# Electron and hole optical cross-sections from a photocapacitance transient and a reference exposure

## The problem

**Lecturer:** A Schottky diode on n-type 4H-SiC contains carbon vacancies. We describe them by a two-state model, and its assumptions are these:

- A vacancy is either empty and neutral, or filled with one electron and singly negative.
- The assumed electron threshold, from the filled state to the conduction band, is 1.5 eV.
- Lattice relaxation is left out, so the electron and hole thresholds add up to the band gap. The gap is 3.26 eV (compiled value, Deguchi 2016, temperature not stated).
- An optical cross-section is zero below its threshold and positive above it.
- Shallow donors and vacancies are uniformly distributed. The light is uniform in the depletion layer, and the irradiance below is the value inside that layer.
- Thermal emission and carrier capture in the depletion layer are set to zero.

Before each exposure, a forward pulse in the dark fills every vacancy. The diode then returns to the same fixed reverse bias. The made-up readings are:

| Quantity | Value |
|---|---|
| Capacitance in the dark, all vacancies filled, $C_f$ | 100.00 pF |
| Final capacitance under reference light of 1.6 eV, $C_e$ | 103.00 pF |
| Photon energy of the main exposure, $h\nu$ | 2.0 eV |
| Irradiance of the main exposure, $J$ | 1.0 mW/cm² |
| Main exposure, capacitance after 10 s, $C_2$ | 100.98 pF |
| Main exposure, capacitance after 20 s, $C_1$ | 101.50 pF |
| Main exposure, capacitance after 300 s, $C_\infty$ | 102.10 pF |

Find the optical cross-sections $\sigma_n$ for electron emission and $\sigma_p$ for hole emission at the main photon energy.

## The solution

**Student:** The vacancies start full and the light removes electrons. Why is there a hole cross-section at all?

**Lecturer:** Compare the energies. The hole threshold in the model is 3.26 eV − 1.5 eV = 1.76 eV. The main photon energy exceeds both thresholds, so two processes run:

1. A photon lifts an electron from a filled vacancy to the conduction band.
2. A photon lifts an electron from the valence band into an empty vacancy. This leaves a hole in the valence band, so it is called hole emission.

The first process empties vacancies and the second fills them. The photon energy is below the gap, so one photon cannot lift an electron from the valence band to the conduction band.

**Student:** Write that as an equation, then. I want to see where each cross-section enters.

**Lecturer:** Let $P$ be the photon flux, in photons per area and time, and let $f$ be the filled fraction. A filled vacancy loses its electron at the rate $P\sigma_n$. An empty one gains an electron at the rate $P\sigma_p$. Hence

$$\frac{df}{dt}=P\sigma_p(1-f)-P\sigma_n f .$$

Collecting the terms in $f$ gives

$$\frac{df}{dt}=P\sigma_p-P(\sigma_n+\sigma_p)f .$$

The right side vanishes at

$$f_\infty=\frac{\sigma_p}{\sigma_n+\sigma_p}.$$

With $f(0)=1$ the solution is

$$f(t)=f_\infty+(1-f_\infty)e^{-kt},\qquad k=P(\sigma_n+\sigma_p).$$

**Student:** I object to that rate. At the start every vacancy is full, so there is nothing for the hole process to fill. Shouldn't the transient measure $\sigma_n$ alone?

**Lecturer:** Its initial slope does. Differentiate the solution at $t=0$:

$$\left.\frac{df}{dt}\right|_{0}=-k(1-f_\infty)=-P\sigma_n .$$

The exponential rate $k$ is a different quantity. It is the rate at which the distance $f-f_\infty$ to the plateau shrinks, divided by that distance, and it contains both cross-sections. If you set $\sigma_n=k/P$, you overstate $\sigma_n$ by the factor $(\sigma_n+\sigma_p)/\sigma_n=1/(1-f_\infty)$. For the present data that factor is 1.43.

**Student:** So the rate gives the sum, and the plateau gives the share of $\sigma_p$. But you measure picofarads, and $f_\infty$ is a fraction. How do you get from one to the other?

**Lecturer:** Through the charge in the depletion layer. Let $N_D$ be the donor density and $N_T$ the vacancy density, with $N_D>N_T$. Filled vacancies are negative, so the net positive charge density is $qN$ with

$$N=N_D-N_Tf .$$

Here $q$ is the elementary charge. For a layer of width $w$ and permittivity $\varepsilon$, integrating the field gives the total potential drop

$$V=\int_0^w\frac{qN}{\varepsilon}\,x\,dx=\frac{qNw^2}{2\varepsilon},$$

where $x$ is the distance from the inner edge of the layer.

The probe signal is taken to be too fast for the vacancies to change their charge. It then moves free electrons at the edge, a distance $w$ from the metal. For a contact area $A$ the capacitance is therefore $C=\varepsilon A/w$. Eliminating $w$ gives

$$C^2=\frac{q\varepsilon A^2}{2V}\,(N_D-N_Tf).$$

At fixed $V$, $C^2$ is linear in $f$.

**Student:** That brings in the area, the permittivity, the voltage and two densities. You gave me none of them.

**Lecturer:** Two reference states remove them. All vacancies filled means $f=1$ and $C=C_f$. All vacancies empty means $f=0$ and $C=C_e$. A straight line through these two points gives

$$f=\frac{C_e^2-C^2}{C_e^2-C_f^2}.$$

**Student:** And how do you know that the reference light empties every vacancy? You have just argued that light can also fill them.

**Lecturer:** Its photon energy, 1.6 eV, lies above the electron threshold of 1.5 eV and below the hole threshold of 1.76 eV. In the model this means $\sigma_n>0$ and $\sigma_p=0$, so the steady fraction $\sigma_p/(\sigma_n+\sigma_p)$ is zero. The final capacitance under that light is $C_e$.

**Student:** Good. Then the plateau first.

**Lecturer:** Insert the readings:

$$f_\infty=\frac{C_e^2-C_\infty^2}{C_e^2-C_f^2}$$

= 184.59 pF² / (609.00 pF²) = 0.3031.

**Student:** Why drag the squares along? I would take the plain ratio $(C_e-C_\infty)/(C_e-C_f)$.

**Lecturer:** Factor the differences of squares:

$$f_\infty=\frac{C_e-C_\infty}{C_e-C_f}\cdot\frac{C_e+C_\infty}{C_e+C_f}.$$

The second factor exceeds one because $C_\infty>C_f$. Your ratio is therefore too low. It gives 0.3000 in place of 0.3031.

**Student:** Now the rate. Do I fit an exponential to $C$?

**Lecturer:** To $C^2$, since that is the quantity linear in $f$. From the solution for $f(t)$,

$$C_\infty^2-C(t)^2=(C_\infty^2-C_f^2)\,e^{-kt}.$$

Solve for $k$ with the reading $C_1$ at the time $t_1$ = 20 s:

$$k=\frac{1}{t_1}\ln\frac{C_\infty^2-C_f^2}{C_\infty^2-C_1^2}.$$

The two differences are 424.41 pF² and 122.16 pF². Their units cancel in the logarithm, and $k$ = 0.06227 s⁻¹.

**Student:** One reading fixes one rate. That would work for any curve, exponential or not.

**Lecturer:** That is what the other reading is for. With this $k$, the formula predicts 100.979 pF after 10 s. The reading is 100.98 pF. The two agree within half a unit of the last printed digit, so this reading is consistent with a single exponential in $C^2$.

**Student:** And the plateau? You stopped after 300 s and called it infinity.

**Lecturer:** With the rate just found, the part of the transient still left at that time is $e^{-kt}$ = 7.7 × 10⁻⁹. The corresponding shortfall in capacitance is below half a unit of the last printed digit. The last reading may therefore stand for $C_\infty$.

**Student:** Then we need the photon flux.

**Lecturer:** Each photon carries the energy $h\nu$, so

$$P=\frac{J}{h\nu}.$$

With $J$ = 1.0 mW/cm² and $h\nu$ = 2.0 eV = 3.204 × 10⁻¹⁹ J, this gives $P$ = 3.121 × 10¹⁵ cm⁻² s⁻¹.

The sum of the cross-sections is

$$\sigma_n+\sigma_p=\frac{k}{P}$$

= 0.06227 s⁻¹ / (3.121 × 10¹⁵ cm⁻² s⁻¹) = 1.995 × 10⁻¹⁷ cm².

The plateau divides this sum:

$$\sigma_p=f_\infty\frac{k}{P},\qquad \sigma_n=(1-f_\infty)\frac{k}{P}.$$

- Hole emission: $\sigma_p$ = 0.3031 × 1.995 × 10⁻¹⁷ cm² = **6.05 × 10⁻¹⁸ cm²**
- Electron emission: $\sigma_n$ = 0.6969 × 1.995 × 10⁻¹⁷ cm² = **1.39 × 10⁻¹⁷ cm²**

These are the values of the two-state model with the made-up readings.

The initial slope measures $\sigma_n$ alone, whereas the rate $k$ contains both cross-sections: the figure shows this with the filled fraction $f(t)$ at a photon energy of 2.0 eV and an irradiance of 1.0 mW/cm², once with both cross-sections and once with the same $\sigma_n$ but $\sigma_p=0$. The two curves leave $f=1$ with the same slope, then separate as hole emission refills empty vacancies. With both processes the fraction levels off at $f_\infty$ = 0.303, while with electron emission alone it falls towards zero.

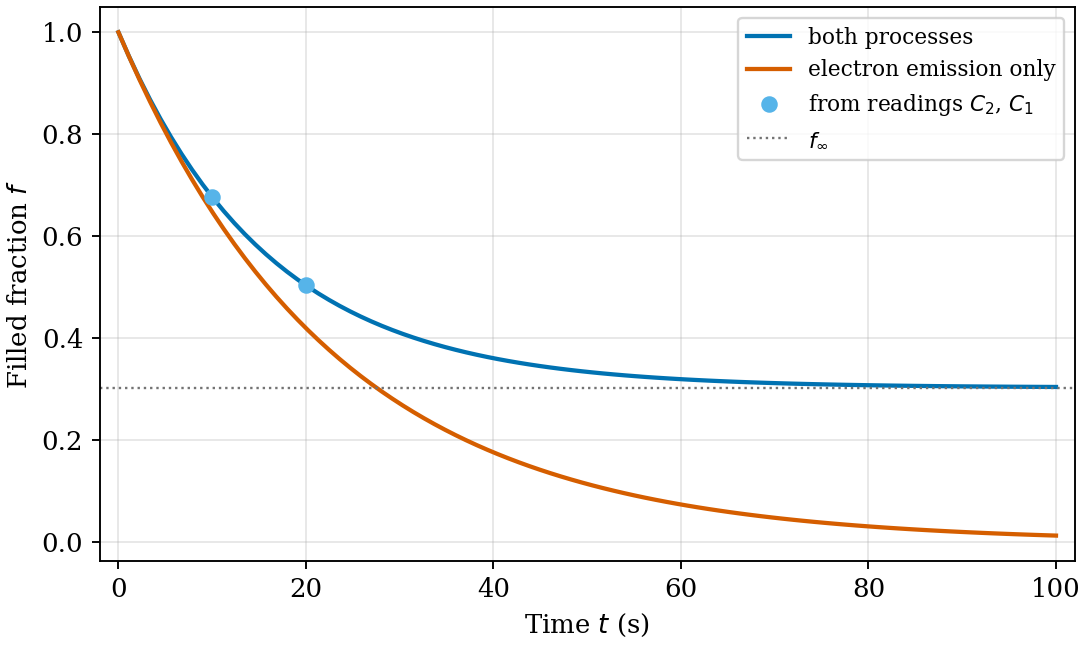

## Two objections to the answer

**Student:** Suppose your power meter is wrong. Then both numbers are worthless.

**Lecturer:** Both change, but their ratio survives. Divide the two results:

$$\frac{\sigma_n}{\sigma_p}=\frac{1-f_\infty}{f_\infty}=\frac{C_\infty^2-C_f^2}{C_e^2-C_\infty^2}.$$

Neither the flux nor the time appears in it. Here the ratio is 2.30. If the true flux is larger than the assumed one by some factor, both true cross-sections are smaller than the calculated ones by that same factor.

**Student:** And if I misread the plateau? It enters the fraction and the rate.

**Lecturer:** Suppose you read $C_\infty$ too low by 0.05 pF and keep all the other readings. The fraction $f_\infty$ rises, because $C_e^2-C_\infty^2$ grows. The rate rises too, because the curve seems closer to its end at $t_1$. Repeating the calculation gives:

| | Correct plateau | Plateau read too low | Change |
|---|---|---|---|
| $f_\infty$ | 0.303 | 0.320 | +5.5 % |
| $k$ | 0.0623 s⁻¹ | 0.0654 s⁻¹ | +5.1 % |
| $\sigma_p$ | 6.05 × 10⁻¹⁸ cm² | 6.70 × 10⁻¹⁸ cm² | +11 % |
| $\sigma_n$ | 1.39 × 10⁻¹⁷ cm² | 1.43 × 10⁻¹⁷ cm² | +2.5 % |

**Student:** So $\sigma_p$ suffers more than $\sigma_n$.

**Lecturer:** Yes, and the formulas show why. In $\sigma_p=f_\infty k/P$ both errors push upwards. In $\sigma_n=(1-f_\infty)k/P$ the factor $1-f_\infty$ falls while $k$ rises, so the errors partly cancel.